Dear colleague,

When you let the index of your nitride film float together with its thickness, the standard deviation of the thickness grows by a factor $1/\sqrt{1-c^2}$. Here $c$ is the cosine of the angle between the two sensitivity vectors, and the correlation coefficient of the two estimates is $-c$. Below I derive both statements, work out when fixing the index pays, and put in numbers for a film of 100 nm.

## Premises and conventions

Collect your $m\ge 2$ readings in a vector $\mathbf y$, all in the same unit. The model has two parameters, whose deviations from a reference point I call $x$ (thickness) and $z$ (index). I make three assumptions.

1. **Linear model.** With $\mathbf f_0$ the model's prediction at the reference point,
$$\boldsymbol\eta\equiv\mathbf y-\mathbf f_0=\mathbf a\,x+\mathbf b\,z+\boldsymbol\varepsilon .$$
The sensitivity vectors $\mathbf a$ and $\mathbf b$ hold the derivatives of the predicted readings with respect to thickness and index, taken at the reference point.
2. **White noise.** The errors have zero mean and $\langle\varepsilon_i\varepsilon_j\rangle=\sigma^2\delta_{ij}$, with the same $\sigma$ in both fits compared. No Gaussian shape is needed.
3. **Independent sensitivities.** Neither vector is zero, and they are not parallel or antiparallel.

Define
$$c=\frac{\mathbf a\cdot\mathbf b}{|\mathbf a||\mathbf b|}.$$
By the Cauchy–Schwarz inequality and premise 3, $|c|<1$.

One consequence of premise 2 is used repeatedly. For any fixed vectors $\mathbf u$ and $\mathbf v$,
$$\langle(\mathbf u\cdot\boldsymbol\varepsilon)(\mathbf v\cdot\boldsymbol\varepsilon)\rangle=\sum_{ij}u_iv_j\,\sigma^2\delta_{ij}=\sigma^2\,\mathbf u\cdot\mathbf v .$$

## Index fixed at its true value

With $z$ known, least squares minimises $|\boldsymbol\eta-\mathbf b z-\mathbf a\hat x|^2$ over $\hat x$. Setting the derivative to zero gives $\mathbf a\cdot(\boldsymbol\eta-\mathbf bz-\mathbf a\hat x)=0$, so
$$\hat x_{\rm fix}=\frac{\mathbf a\cdot(\boldsymbol\eta-\mathbf bz)}{|\mathbf a|^2}=x+\frac{\mathbf a\cdot\boldsymbol\varepsilon}{|\mathbf a|^2}.$$
The estimate is unbiased, and its standard deviation is
$$s_x^{\rm fix}=\frac{\sigma}{|\mathbf a|}.$$

## Both parameters floated

Now minimise the squared length of the residual $\mathbf r=\boldsymbol\eta-\mathbf a\hat x-\mathbf b\hat z$ over both estimates. The two derivatives vanish when
$$\mathbf a\cdot\mathbf r=0,\qquad \mathbf b\cdot\mathbf r=0 .$$
By premise 3 the sum of squares is strictly convex in $(\hat x,\hat z)$, so this stationary point is its unique minimum.

To isolate $\hat x$, take the part of $\mathbf a$ that is perpendicular to $\mathbf b$:
$$\mathbf a_\perp=\mathbf a-\frac{\mathbf a\cdot\mathbf b}{|\mathbf b|^2}\,\mathbf b,\qquad \mathbf b\cdot\mathbf a_\perp=0 .$$
Since $\mathbf a_\perp$ is a combination of $\mathbf a$ and $\mathbf b$, it too satisfies $\mathbf a_\perp\cdot\mathbf r=0$. The term in $\hat z$ drops out, which leaves $\mathbf a_\perp\cdot\boldsymbol\eta=(\mathbf a_\perp\cdot\mathbf a)\,\hat x$. The coefficient is
$$\mathbf a_\perp\cdot\mathbf a=|\mathbf a_\perp|^2=|\mathbf a|^2-\frac{(\mathbf a\cdot\mathbf b)^2}{|\mathbf b|^2}=|\mathbf a|^2(1-c^2).$$
Inserting the linear model for $\boldsymbol\eta$ yields
$$\hat x=x+\frac{\mathbf a_\perp\cdot\boldsymbol\varepsilon}{|\mathbf a_\perp|^2}.$$
This estimate is also unbiased. Its standard deviation is $\sigma/|\mathbf a_\perp|$, that is,
$$\boxed{\,s_x=\frac{\sigma}{|\mathbf a|\sqrt{1-c^2}}=\frac{s_x^{\rm fix}}{\sqrt{1-c^2}}\,}$$

The geometry is plain. The part of the thickness signal that lies along $\mathbf b$ can be imitated by a change of index. What remains to determine the thickness is the perpendicular part, shorter by the factor $\sqrt{1-c^2}$. For perpendicular sensitivities, $c=0$ and floating the index costs nothing.

## Correlation of the estimates

Exchanging the roles of the parameters gives
$$\hat z=z+\frac{\mathbf b_\perp\cdot\boldsymbol\varepsilon}{|\mathbf b_\perp|^2},\qquad \mathbf b_\perp=\mathbf b-\frac{\mathbf a\cdot\mathbf b}{|\mathbf a|^2}\,\mathbf a,\qquad |\mathbf b_\perp|^2=|\mathbf b|^2(1-c^2).$$
The index therefore suffers the same inflation:
$$s_z=\frac{\sigma}{|\mathbf b|\sqrt{1-c^2}}.$$

The covariance of the estimates is $\sigma^2\,\mathbf a_\perp\cdot\mathbf b_\perp/(|\mathbf a_\perp|^2|\mathbf b_\perp|^2)$. Dividing by $s_xs_z=\sigma^2/(|\mathbf a_\perp||\mathbf b_\perp|)$ gives the correlation coefficient
$$\kappa=\frac{\mathbf a_\perp\cdot\mathbf b_\perp}{|\mathbf a_\perp||\mathbf b_\perp|}.$$
For the numerator, use $\mathbf a_\perp\cdot\mathbf b=0$ and $\mathbf a_\perp\cdot\mathbf a=|\mathbf a|^2(1-c^2)$:
$$\mathbf a_\perp\cdot\mathbf b_\perp=-\frac{\mathbf a\cdot\mathbf b}{|\mathbf a|^2}\,|\mathbf a|^2(1-c^2)=-(\mathbf a\cdot\mathbf b)(1-c^2).$$
The denominator is $|\mathbf a||\mathbf b|(1-c^2)$. Hence
$$\boxed{\,\kappa=-c\,}$$

The minus sign has a direct meaning. If $c>0$, raising the thickness and raising the index push the readings in similar directions, so an estimate too high in one tends to be compensated by an estimate too low in the other.

If your readings have unequal but known standard deviations $\sigma_i$ and independent errors, divide reading $i$ and the corresponding entries of $\mathbf a$ and $\mathbf b$ by $\sigma_i$. The scaled noise is white with $\sigma=1$, and every formula above applies to the scaled vectors.

## When fixing the index pays

Suppose you fix the index at a value that lies below the true one by $\delta$. The fit then leaves $\mathbf b\,\delta$ in the data, and the thickness estimate becomes
$$\hat x=x+\frac{\mathbf a\cdot\mathbf b}{|\mathbf a|^2}\,\delta+\frac{\mathbf a\cdot\boldsymbol\varepsilon}{|\mathbf a|^2}.$$
Its mean squared error is the squared bias plus the variance:
$$\frac{c^2|\mathbf b|^2\delta^2}{|\mathbf a|^2}+\frac{\sigma^2}{|\mathbf a|^2}.$$
Subtract this from the floated variance $s_x^2$, using $1/(1-c^2)-1=c^2/(1-c^2)$. The difference is
$$\frac{c^2}{|\mathbf a|^2}\left[\frac{\sigma^2}{1-c^2}-|\mathbf b|^2\delta^2\right]=\frac{c^2|\mathbf b|^2}{|\mathbf a|^2}\left(s_z^2-\delta^2\right).$$
So, for $c\neq0$, fixing gives the smaller mean squared error exactly when $|\delta|<s_z$. Your outside knowledge of the index must beat what the floated fit itself delivers.

How much do you gain or lose by fixing the index, for a given error in its value? The plot shows the root-mean-square thickness error with the index fixed, divided by that with the index floated, against $|\delta|/s_z$; each curve holds $c$ fixed, and the largest value, 0.93, is that of your film, computed below. All curves cross 1 at $|\delta|=s_z$, and the larger $c$ is, the more a good value gains and a bad one costs.

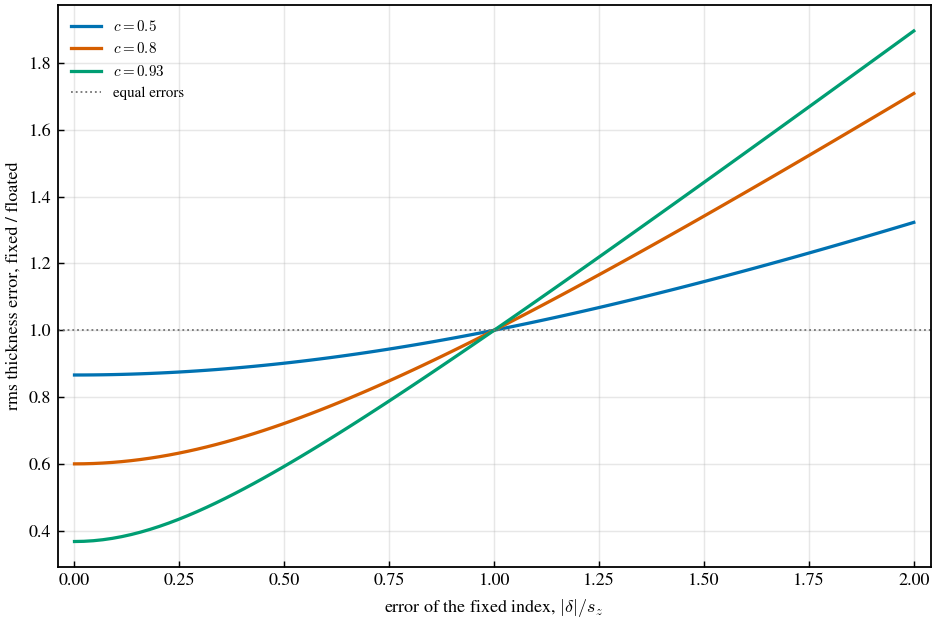

## The sensitivities in ellipsometry

Ellipsometry reads the angles $\Psi$ and $\Delta$ in
$$\rho=\frac{r_p}{r_s}=\tan\Psi\,e^{i\Delta}.$$
I use the time factor $e^{-i\omega t}$ and the sign convention in which $r_p=-r_s$ at normal incidence. The film is flat, uniform and isotropic, with index $n$ and thickness $d$. It lies between air of index 1 and a thick substrate of index $n_s$. Both indices are taken as real.

For angle of incidence $\theta$ and vacuum wavelength $\lambda$, let
$$q_0=\cos\theta,\quad q_1=\sqrt{n^2-\sin^2\theta},\quad q_2=\sqrt{n_s^2-\sin^2\theta}.$$
The Fresnel coefficients of the upper (01) and lower (12) interfaces are
$$r_{01}^s=\frac{q_0-q_1}{q_0+q_1},\qquad r_{12}^s=\frac{q_1-q_2}{q_1+q_2},$$
$$r_{01}^p=\frac{n^2q_0-q_1}{n^2q_0+q_1},\qquad r_{12}^p=\frac{n_s^2q_1-n^2q_2}{n_s^2q_1+n^2q_2}.$$

One round trip through the film contributes the phase factor $P=e^{4\pi i q_1d/\lambda}$. Summing the geometric series of internal reflections, with $r_{10}=-r_{01}$ and $t_{01}t_{10}=1-r_{01}^2$, gives for each polarisation
$$r=r_{01}+\frac{(1-r_{01}^2)\,r_{12}P}{1+r_{01}r_{12}P}=\frac{r_{01}+r_{12}P}{1+r_{01}r_{12}P}.$$

To obtain the sensitivities, differentiate $\ln\rho=\ln\tan\Psi+i\Delta$ with respect to a real parameter $u$, either $d$ or $n$. Since $d\ln\tan\Psi=d\Psi/(\sin\Psi\cos\Psi)$ and $\sin\Psi\cos\Psi=|\rho|/(1+|\rho|^2)$,
$$\frac{\partial\Psi}{\partial u}=\frac{|\rho|}{1+|\rho|^2}\,\mathrm{Re}\!\left(\frac1\rho\frac{\partial\rho}{\partial u}\right),\qquad
\frac{\partial\Delta}{\partial u}=\mathrm{Im}\!\left(\frac1\rho\frac{\partial\rho}{\partial u}\right).$$
The index derivative acts on the interface coefficients as well as on the phase.

## Your film in numbers

I treat the nitride on silicon as a model system with an assumed film index of 2.0 and an assumed substrate index of 3.9. The thickness is 100 nm and the wavelength 633 nm. You read $\Psi$ and $\Delta$ at three angles of incidence, which makes six data. I assume white noise with a standard deviation of 0.05° in each reading, converted to radians for the calculation.

The model's sensitivities at these settings are:

| $\theta$ | $\partial\Psi/\partial d$ (mrad/nm) | $\partial\Delta/\partial d$ (mrad/nm) | $\partial\Psi/\partial n$ (rad) | $\partial\Delta/\partial n$ (rad) |
|---|---|---|---|---|
| 65° | −12.9 | 50.1 | −1.81 | 2.51 |
| 70° | −10.3 | 39.7 | −1.48 | 2.01 |
| 75° | −7.35 | 29.3 | −1.09 | 1.53 |

The two thickness columns together form $\mathbf a$, and the two index columns form $\mathbf b$. Their cosine is $c=$ 0.9300, from which follow:

- **Inflation factor:** $1/\sqrt{1-c^2}=$ 2.72.
- **Thickness, index fixed at its true value:** standard deviation 0.0120 nm.
- **Thickness, index floated:** standard deviation 0.0327 nm.
- **Index, thickness floated:** standard deviation 5.40 × 10⁻⁴.
- **Correlation coefficient of the estimates:** −0.9300.

Now suppose you fix the index at a value 0.005 below the true one. This error exceeds the floated standard deviation of the index, so the criterion says to float. The numbers agree: the wrong index shifts the mean thickness estimate by 0.282 nm, and the root-mean-square thickness error becomes 0.282 nm, against 0.0327 nm with the index floated.